# Clearing a metal halide layer when the heat of sublimation varies

In the removal step of a thermal etch cycle, a halide layer of $N$ formula units per area has to evaporate in a time $t$. The clearing temperature is the temperature at which it takes just that time. At each prompt, make your prediction before reading on.

## 1. The result for a constant heat of sublimation

Four premises hold throughout:

- Each formula unit leaves as one molecule of mass $m$. The vapour is ideal, and the volume of the solid is neglected.
- The layer covers the surface and keeps the bulk equilibrium vapour pressure $P(T)$ until it is gone.
- The temperature $T$ is uniform and steady, no new halide forms, and no molecule returns.
- The evaporation coefficient $\alpha$ does not depend on $T$.

The Hertz–Knudsen flux and the clearing condition are then

$$J=\frac{\alpha P(T)}{\sqrt{2\pi mkT}},\qquad Jt=N, \tag{1}$$

where $k$ is Boltzmann's constant. Now take $P=P_0e^{-L/RT}$, with a constant molar heat of sublimation $L$ and the gas constant $R$, and call the resulting flux $J_0$. With $y=L/RT$, the condition becomes

$$\sqrt y\,e^{-y}=b,\qquad b=\frac Nt\,\frac{\sqrt{2\pi mkL/R}}{\alpha P_0}. \tag{2}$$

> **Predict.** How many roots does (2) have, and which one lies where heating speeds up the loss?

The left side peaks at $y=1/2$, so there are two roots if $2b^2<1/e$. Since

$$\frac{d\ln J_0}{dT}=\frac{y-\tfrac12}{T}, \tag{3}$$

the flux rises with temperature at the root with $y>1/2$, the low-temperature root. Squaring (2) gives $(-2y)e^{-2y}=-2b^2$. The Lambert function $W_{-1}(x)$ is the solution $w\le-1$ of $we^w=x$ for $-1/e\le x<0$, so

$$T_0=\frac{L}{Ry_0},\qquad y_0=-\tfrac12W_{-1}(-2b^2). \tag{4}$$

## 2. Where the assumption enters

> **Predict.** Equation (1) contains no heat of sublimation. Which step needed it to be constant?

It is the step that supplied $P(T)$. Under our premises the Clausius–Clapeyron equation reads

$$\frac{d\ln P}{dT}=\frac{\Delta H(T)}{RT^2}, \tag{5}$$

where $\Delta H$ is the molar enthalpy of the vapour minus that of the solid. Integrating with $\Delta H$ held fixed gives $P_0e^{-L/RT}$.

Once $\Delta H$ varies, the two constants need a reference temperature $T_r$. Define $L=\Delta H(T_r)$ and $P_0=P(T_r)\,e^{L/RT_r}$. The constant-heat law is then the tangent, at $T_r$, to the curve of $\ln P$ against $1/T$.

Kirchhoff's law states that $d\Delta H/dT=\Delta C_p$, the molar heat capacity of the vapour minus that of the solid. Replace the old assumption by the weaker one that $\Delta C_p=cR$, with $c$ a constant pure number:

$$\Delta H(T)=L+cR\,(T-T_r). \tag{6}$$

## 3. A model for the heat capacities

Model nickel(II) chloride as a three-atom formula unit that leaves as an assumed linear monomer. Assume that all motions are classical, that all vibrations are harmonic, and that neither phase has electronic excitations.

> **Predict.** Is $c$ positive or negative? Count the modes of both phases.

The solid has nine vibrations per formula unit, giving $9R$. The molecule has three translations ($\tfrac32R$), two rotations ($R$) and four vibrations ($4R$). The $PV$ term in the enthalpy of the gas adds $R$, for a total of $\tfrac{15}{2}R$. Hence

$$c=\tfrac{15}{2}-9=-\tfrac32 .$$

Five vibrations have become free motions and each has lost $R/2$, which the $PV$ term does not make up. The model's heat of sublimation therefore falls on heating.

## 4. The corrected vapour pressure

> **Predict.** A smaller $\Delta H$ above $T_r$ might suggest a higher vapour pressure there. Is that right?

Insert (6) in (5) and integrate from $T_r$ to $T$:

$$\ln\frac{P(T)}{P(T_r)}=\left(\frac LR-cT_r\right)\left(\frac1{T_r}-\frac1T\right)+c\ln\frac T{T_r}.$$

Collecting the terms in $c$ gives

$$P=P_0\,e^{-L/RT}e^{c\,g(T)},\qquad g(T)=\ln\frac T{T_r}+\frac{T_r}T-1. \tag{7}$$

We have $g(T_r)=0$ and $g'(T)=(T-T_r)/T^2$, so $g$ is positive on both sides of $T_r$. For $c<0$ the pressure lies **below** the constant-heat value. By (5), $\Delta H$ sets the slope of $\ln P$, and a smaller slope means a slower climb from the same starting point.

## 5. The first correction

The flux is now $J=J_0e^{cg}$, and the clearing condition is

$$\ln\frac{J_0(T)\,t}{N}+c\,g(T)=0.$$

> **Predict.** Which way does the clearing temperature move, and does a large $y_0$ enlarge or reduce the relative shift?

Put $T=T_0+\delta T$. The logarithm vanishes at $T_0$, and (3) gives its slope. The product $c\,g'\,\delta T$ is of second order in $c$, so to first order

$$\left(y_0-\tfrac12\right)\frac{\delta T}{T_0}+c\,g(T_0)=0,$$

$$\boxed{\;\delta T=-\frac{c\,T_0\,g(T_0)}{y_0-\tfrac12}\;} \tag{8}$$

For $c<0$ the shift is upward. A large $y_0$ reduces the relative shift, because a steeply rising flux makes up the deficit with little extra heating.

## 6. A check to all orders in $c$

> **Predict.** Equation (7) multiplies the pressure by a power of $T$ and an exponential in $1/T$. Does a Lambert solution survive?

It does, because both factors are of kinds already present in $J_0$. Define

$$L_*=L-cRT_r,\qquad z=\frac{L_*}{RT},\qquad s=\tfrac12-c.$$

Then (1) and (7) give

$$z^se^{-z}=B,\qquad B=\frac Nt\,\frac{\sqrt{2\pi mkL_*/R}}{\alpha P_0}\left(\frac{eRT_r}{L_*}\right)^{c}.$$

Raise both sides to the power $1/s$ and divide by $-s$, which gives $(-z/s)\,e^{-z/s}=-B^{1/s}/s$. The low-temperature root is

$$T_c=\frac{L_*}{Rz_c},\qquad z_c=-s\,W_{-1}\!\left(-\frac{B^{1/s}}{s}\right). \tag{9}$$

This requires $s>0$, $L_*>0$ and $B^{1/s}/s<1/e$. At $c=0$ it reduces to (4).

## 7. The size of the correction

Take $m$ = 129.6 amu for NiCl₂, $N$ = 10¹⁵ cm⁻² and $t$ = 1 s. At $T_r$ = 300 K, assume the round values $L$ = 240 kJ/mol and $P_0$ = 10¹⁵ Pa, and assume $\alpha$ = 1. The results below belong to this model and are not properties of real nickel(II) chloride.

Equation (4) gives $y_0$ = 41.3 and $T_0$ = 698.7 K. Between $T_r$ and $T_0$ the heat of sublimation falls by 5.0 kJ/mol, and $g(T_0)$ = 0.275.

The first correction (8) is $\delta T$ = **7.06 K**, or 1.0 % of $T_0$. Equation (9) gives $T_c$ = 706.0 K, a full shift of 7.28 K. The first correction thus accounts for 97 % of the full shift.

> **Predict.** The temperature is wrong by about one per cent. If you run the step at $T_0$ for the time $t$, how much of the layer remains?

The flux at $T_0$ is $e^{cg(T_0)}$ = 0.662 times the planned flux. Clearing takes 1.51 s, and after the planned time 34 % of the layer remains, **about a third**. The steep slope (3) that keeps the temperature shift small also makes that shift matter for the amount removed.

## 8. Moving the reference temperature

> **Predict.** Keep the same curve $P(T)$, but draw its tangent at a temperature $T_1$ nearer to $T_c$. What happens to the correction?

Applying the definitions of Section 2 at $T_1$ gives the new constants

$$L_1=L+cR\,(T_1-T_r),\qquad P_{0,1}=P_0\,(T_1/T_r)^c.$$

Equations (4), (7) and (8) hold with $L_1$, $P_{0,1}$ and $T_1$ in place of $L$, $P_0$ and $T_r$. The curve is unchanged, so $T_c$ stays the same.

| $T_1$ (K) | $L_1$ (kJ/mol) | $P_{0,1}$ (Pa) | $T_0$ (K) | $\delta T$ (K) | $T_c-T_0$ (K) |
|---|---|---|---|---|---|
| 300 | 240 | 10¹⁵ | 698.69 | 7.06 | 7.28 |
| 500 | 238 | 4.65 × 10¹⁴ | 704.57 | 1.39 | 1.41 |
| 650 | 236 | 3.14 × 10¹⁴ | 705.88 | 0.0884 | 0.0887 |

Near the reference temperature, the leading term of $g$ is $(T-T_1)^2/2T_1^2$, so (8) becomes

$$\delta T\simeq-\frac{c\,T_0}{2y_0-1}\left(\frac{T_0-T_1}{T_1}\right)^2.$$

The error of assuming a constant heat of sublimation therefore vanishes quadratically as the reference temperature approaches the clearing temperature.

Moving the tangent along the same curve $P(T)$ gives the shifts plotted against $T_1$, with $c=-\tfrac32$ and the layer and time of Section 7 held fixed. The full shift vanishes at $T_1=T_c$ = 706.0 K and is upward on both sides, and the first correction (8) follows it closely throughout. The quadratic form holds only near $T_c$: it overestimates the shift for a reference temperature well below $T_c$ and underestimates it for one well above.

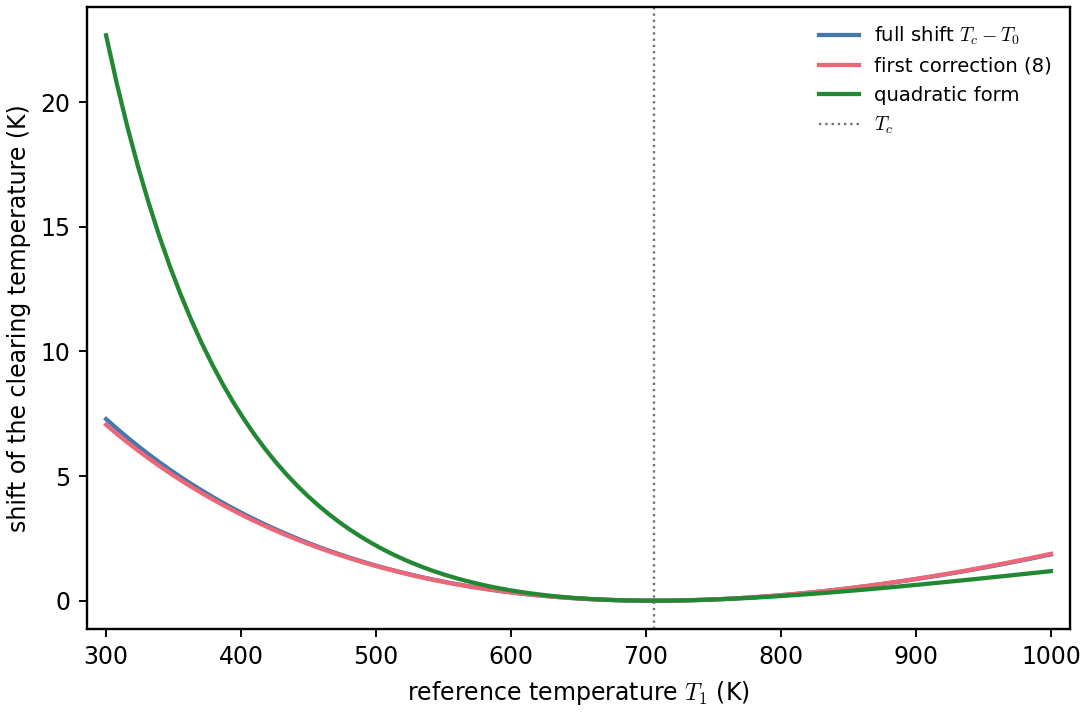

